# Appendix: Two-thirds law for the rate-dependent intrinsic coercive field

## Premises and statement

A Hf$_{0.5}$Zr$_{0.5}$O$_2$ capacitor is represented by one polarisation $P(t)$, uniform across the film, in a uniform field $E(t)$. Thermal noise, domain walls and depolarising fields are left out. The Landau–Khalatnikov equation is

$$g\,\frac{dP}{dt}=E-\frac{dG}{dP},$$

with the free energy density $G(P)$ at zero field and a constant damping coefficient $g>0$. Primes on $G$ denote derivatives with respect to $P$.

The field rises at the constant rate $R=dE/dt>0$, and $P$ starts on the branch of negative polarisation. This branch ends at a stability limit $P_*$, where

$$G''(P_*)=0,\qquad G'''(P_*)<0,\qquad E_s=G'(P_*),\qquad k=\tfrac12|G'''(P_*)|.$$

Here $E_s$ is the static coercive field: for $E<E_s$ the branch holds a local minimum of $G-EP$, and at $E=E_s$ this minimum disappears. The general statement concerns the excess $\delta E$ of the switching field over $E_s$. For a slow ramp,

$$\delta E\simeq\alpha_1\left(\frac{g^2R^2}{k}\right)^{1/3},\qquad R\to0,$$

where $-\alpha_1$ is the first zero of the Airy function $\mathrm{Ai}$, so that $\alpha_1=$ 2.3381. For switching from positive to negative polarisation, the replacement $P\to-P$, $E\to-E$ in a symmetric energy gives the same $\delta E$ in magnitude.

The smallest model below obeys this law with an equality sign at every rate. A quartic double well is then compared with it.

## The smallest model

Let $p=P-P_*$, and let $t=0$ be the moment at which $E=E_s$, so that $E=E_s+Rt$. At a stability limit the quadratic term of $G$ in $p$ vanishes. The polynomial of lowest degree that has such a limit with $G'''\neq0$ is therefore a cubic:

$$G=G(P_*)+E_s\,p-\frac{k}{3}\,p^3 .$$

The model has one variable and the equation of motion

$$g\,\dot p=Rt+k\,p^2 .$$

For $t<0$ the stationary points at fixed field are $p=\pm\sqrt{-Rt/k}$. Since $G''=-2kp$, the negative one is stable and the positive one unstable. They merge at $t=0$.

### Closed solution

The substitution $p=-(g/k)\,\dot u/u$ gives

$$g\dot p=-\frac{g^2}{k}\frac{\ddot u}{u}+\frac{g^2}{k}\frac{\dot u^2}{u^2},\qquad kp^2=\frac{g^2}{k}\frac{\dot u^2}{u^2}.$$

The squared terms cancel, and a linear equation remains:

$$\ddot u=-\frac{kR}{g^2}\,t\,u=-\frac{t}{\tau^3}\,u,\qquad \tau=\left(\frac{g^2}{kR}\right)^{1/3}.$$

Its general solution is a combination of $\mathrm{Ai}(-t/\tau)$ and $\mathrm{Bi}(-t/\tau)$. The ramp comes from far below the limit, which fixes the combination. For $x=-t/\tau\to\infty$ one has $\mathrm{Ai}'(x)/\mathrm{Ai}(x)\to-\sqrt x$ and $\mathrm{Bi}'(x)/\mathrm{Bi}(x)\to+\sqrt x$ to leading order. Any admixture of $\mathrm{Bi}$ dominates there and puts $p$ on the unstable branch. The solution that comes from the stable branch is thus

$$p(t)=p_0\,Y(t/\tau),\qquad Y(s)=\frac{\mathrm{Ai}'(-s)}{\mathrm{Ai}(-s)},\qquad p_0=\frac{g}{k\tau}=\left(\frac{gR}{k^2}\right)^{1/3}.$$

The scaled function obeys $Y'(s)=s+Y^2$.

### Three events on the ramp

**The static limit.** At $E=E_s$ the polarisation still lags behind the limit:

$$p(0)=-\,3^{1/3}\,\frac{\Gamma(2/3)}{\Gamma(1/3)}\,p_0 .$$

The factor in front of $p_0$ is −0.729.

**Passage of the limit polarisation.** The value $p=0$ is reached at the first zero of $\mathrm{Ai}'(-s)$, which is $s=$ 1.019.

**Switching.** At $s=\alpha_1$ the denominator $\mathrm{Ai}(-s)$ vanishes while $\mathrm{Ai}'(-s)$ is positive, so $p\to+\infty$. The cubic energy has no second minimum to stop the motion, and this divergence defines the switching event of the model. It occurs at $t=\alpha_1\tau$, hence

$$\boxed{\;\delta E=R\,\alpha_1\tau=\alpha_1\left(\frac{g^2R^2}{k}\right)^{1/3}\;}$$

No expansion in $R$ was made. In this model the two-thirds law is an equality for every $R>0$.

How far beyond the static path must the field rise before the polarisation runs away? The plot shows the field excess $(E-E_s)/(R\tau)$ at which the cubic model reaches each value of $p/p_0$, together with the static path, which follows the stable branch and jumps at $E_s$; in these scaled variables the curves hold for every $g$, $k$ and $R$. The ramp curve lies above the static path throughout and levels off towards $\alpha_1=$ 2.34, the scaled delay field.

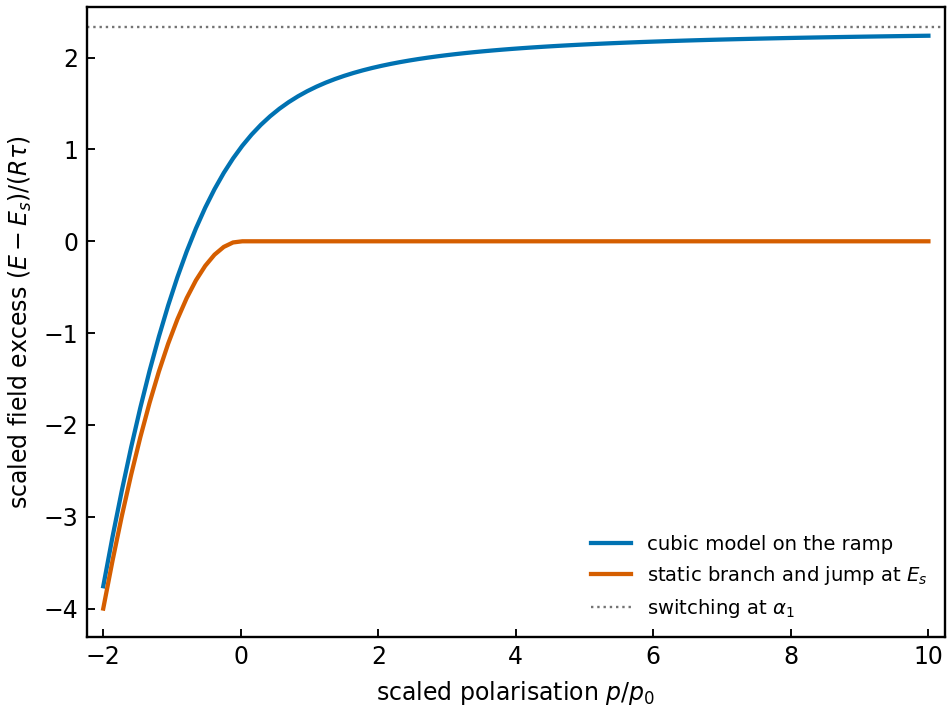

The event can also be read at a finite level $p_1>0$. For $t>0$ the equation of motion gives $\dot p\ge(k/g)p^2$, so the time from $p_1$ to the divergence is at most $g/(kp_1)$. The field read at $p_1$ lies below $E_s+\delta E$ by at most $gR/(kp_1)$. This bound is proportional to $R$, and its ratio to $\delta E$ is $p_0/(\alpha_1p_1)$, which vanishes as $R^{1/3}$.

## Parameters from a quartic double well

To attach numbers, take the symmetric energy

$$G=-\frac{a}{2}P^2+\frac{b}{4}P^4,\qquad a=3bP_s^2,\qquad b>0 .$$

Then $G''=3b(P^2-P_s^2)$, and the limit for upward switching is $P_*=-P_s$. The remanent polarisation, the positive root of $G'=0$, is $P_r=\sqrt3\,P_s$. Insertion of $P=-P_s+p$ gives the identity

$$G'=2bP_s^3-3bP_s\,p^2+b\,p^3,$$

from which

$$E_s=2bP_s^3,\qquad k=3bP_s=\frac{3E_s}{2P_s^2}=\frac{9E_s}{2P_r^2}.$$

The law in terms of the static loop parameters reads

$$\delta E=\alpha_1\left(\frac{2\,g^2R^2P_r^2}{9\,E_s}\right)^{1/3}.$$

The model capacitor has the assumed values $P_r=$ 0.2 C/m², $E_s=$ 0.2 V/nm and $g=$ 10 V m s/C (the last unit equals Ω m). The numbers that follow belong to this model. The curvature parameter is $k=$ 2.25 × 10¹⁰ V m³/C².

For a ramp of $R=$ 100000 V/(nm s) the cubic model gives:

- time scale $\tau=$ 3.54 × 10⁻⁸ s;
- polarisation scale $p_0=$ 0.0125 C/m²;
- delay field $\delta E=$ 0.00828 V/nm, which is 4.14 % of $E_s$;
- delay voltage $\delta E\,d=$ 0.0828 V for a film of thickness $d=$ 10 nm.

If the ramp rate is lowered by a factor of 1000, $\delta E$ falls by a factor of $1000^{2/3}=100$.

## Comparison with the general statement

### What scaling shows

For a smooth $G$ the equation of motion near the limit is $g\dot p=Rt+kp^2+\rho(p)$, where $\rho(p)/p^2\to0$ as $p\to0$. With $t=\tau s$ and $p=p_0y$ it becomes

$$\frac{dy}{ds}=s+y^2+\frac{\rho(p_0y)}{k\,p_0^2}.$$

Since $p_0\propto R^{1/3}$, the last term vanishes at every fixed $y$ as $R\to0$. What remains is the equation of the smallest model. In the quartic well $\rho=-bp^3$, and the full equation is

$$\frac{dy}{ds}=s+y^2(1-\varepsilon y),\qquad \varepsilon=\frac{p_0}{3P_s}.$$

One small parameter now measures the departure from the cubic model.

### Bounds for the quartic well

The quartic system starts at $E=0$ in its minimum $P=-P_r$. In scaled variables this is

$$s_0=-\frac{2}{27\varepsilon^2},\qquad y_0=-\frac{\sqrt3-1}{3\varepsilon}.$$

Its coercive field is the field at which $P$ passes zero, that is, $y=1/(3\varepsilon)$. Let $s_c$ be the scaled time of this event. The delay field of the quartic well is then $R\tau s_c$, and its ratio to the law is $s_c/\alpha_1$.

Choose $m=\varepsilon^{-1/4}$ and set $\kappa=1-\varepsilon m$ and $\lambda=1+\varepsilon m$. Let $\varepsilon$ be small enough that $m<(\sqrt3-1)/(3\varepsilon)$. The comparison theorem for first-order differential equations then encloses $s_c$ between solutions of Riccati equations.

Two facts are needed first.

1. The derivative of $\mathrm{Ai}'(x)^2-x\,\mathrm{Ai}(x)^2$ is $-\mathrm{Ai}(x)^2$, and the expression tends to zero at infinity. Hence
$$\mathrm{Ai}'(x)^2-x\,\mathrm{Ai}(x)^2=\int_x^\infty\mathrm{Ai}(v)^2\,dv>0,$$
and therefore $Y(s)<-\sqrt{-s}$ for $s<0$.
2. For $s<0$ the quartic solution stays at or below its momentary stable point. That point moves upward with $s$, while $dy/ds=0$ wherever the two meet. Hence $y$ can be positive for $s>0$ alone.

**Upper bound.** For $y\le m$ one has $dy/ds\ge s+\kappa y^2$. The equation with equality has the solution $\kappa^{-2/3}\,Y(\kappa^{1/3}s)$. By fact 1, at $s_0$ it lies below $-\sqrt{2/27}/\varepsilon$, which is below $y_0$. The quartic solution therefore stays above it and reaches $m$ no later than $s=\kappa^{-1/3}X$, where $X<\alpha_1$ is the first positive solution of

$$\mathrm{Ai}'(-X)=\kappa^{2/3}m\,\mathrm{Ai}(-X).$$

From there on $s>0$, so $dy/ds\ge y^2(1-\varepsilon y)$. The remaining time is at most

$$J=\int_m^{1/(3\varepsilon)}\frac{dy}{y^2(1-\varepsilon y)}=\frac1m-3\varepsilon+\varepsilon\ln\frac{1-\varepsilon m}{2\varepsilon m}.$$

Thus $s_c\le U=\kappa^{-1/3}X+J$.

**Lower bound.** The momentary stable point equals $-m$ at $s_m=-\lambda m^2$, so $y(s_m)\le-m$ by fact 2. For $y\ge-m$ one has $dy/ds\le s+\lambda y^2$. Let $z$ solve $dz/ds=s+\lambda z^2$ with $z(s_m)=-m$. It starts at its own stable point and then rises, so $z\ge-m$, and $y$ cannot overtake it.

With $\mu=\lambda^{2/3}m$ and $\sigma=\lambda^{1/3}s$, the function $\lambda^{2/3}z$ starts from $-\mu$ at $\sigma=-\mu^2$. It belongs to the linear solution $\mathrm{Ai}(-\sigma)+c\,\mathrm{Bi}(-\sigma)$ with

$$c=-\frac{\mathrm{Ai}'(\mu^2)+\mu\,\mathrm{Ai}(\mu^2)}{\mathrm{Bi}'(\mu^2)+\mu\,\mathrm{Bi}(\mu^2)}>0 .$$

The derivative $\mathrm{Bi}'$ follows from the Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$. Let $\beta$ be the first zero of this linear solution for $\sigma>-\mu^2$. Then $z$ diverges at $s=\lambda^{-1/3}\beta$. It passes $1/(3\varepsilon)$ earlier by at most $3\varepsilon/\lambda$, because $dz/ds\ge\lambda z^2$ for $s>0$. Thus $s_c\ge L=\lambda^{-1/3}\beta-3\varepsilon/\lambda$.

**Limit.** As $R\to0$, $\varepsilon\to0$ and $m\to\infty$, while $\varepsilon m=\varepsilon^{3/4}\to0$. Hence $\kappa,\lambda\to1$. On the integration range of $J$ the factor $1-\varepsilon y$ is at least $2/3$, so $J\le3/(2m)\to0$, and $X\to\alpha_1$. The admixture $c$ tends to zero, so $\beta\to\alpha_1$. Both bounds converge to $\alpha_1$, and the two-thirds law with its prefactor is proved for the quartic well.

### Numbers

The table lists the delay field of the cubic model and the bounds on the ratio of the quartic delay to it, for the assumed parameters above.

| $R$ in V/(nm s) | $\delta E$ in V/nm | $\varepsilon$ | $L/\alpha_1$ | $U/\alpha_1$ |
|---|---|---|---|---|
| 100000 | 0.00828 | 0.0362 | 0.9309 | 1.0160 |
| 100 | 8.28 × 10⁻⁵ | 0.00362 | 0.9905 | 1.0085 |
| 0.1 | 8.28 × 10⁻⁷ | 3.62 × 10⁻⁴ | 0.9987 | 1.0019 |

For the cubic model the ratio is 1 in every row. For the quartic well it lies between the last two columns, and the interval contains 1 and narrows from row to row. By the limit proved above, the cubic term in $G'$ changes neither the limiting exponent nor the prefactor.

## Reading the law backwards

Let the switching field of the cubic model be plotted against $R^{2/3}$. The result is a straight line with intercept $E_s$ and slope

$$A=\alpha_1\left(\frac{g^2}{k}\right)^{1/3}.$$

If $k$ is known, the damping coefficient follows as

$$g=\sqrt{k\left(\frac{A}{\alpha_1}\right)^3}.$$

For the quartic well $k=9E_s/(2P_r^2)$, so the intercept, the slope and the remanent polarisation determine $g$ in the limit $R\to0$.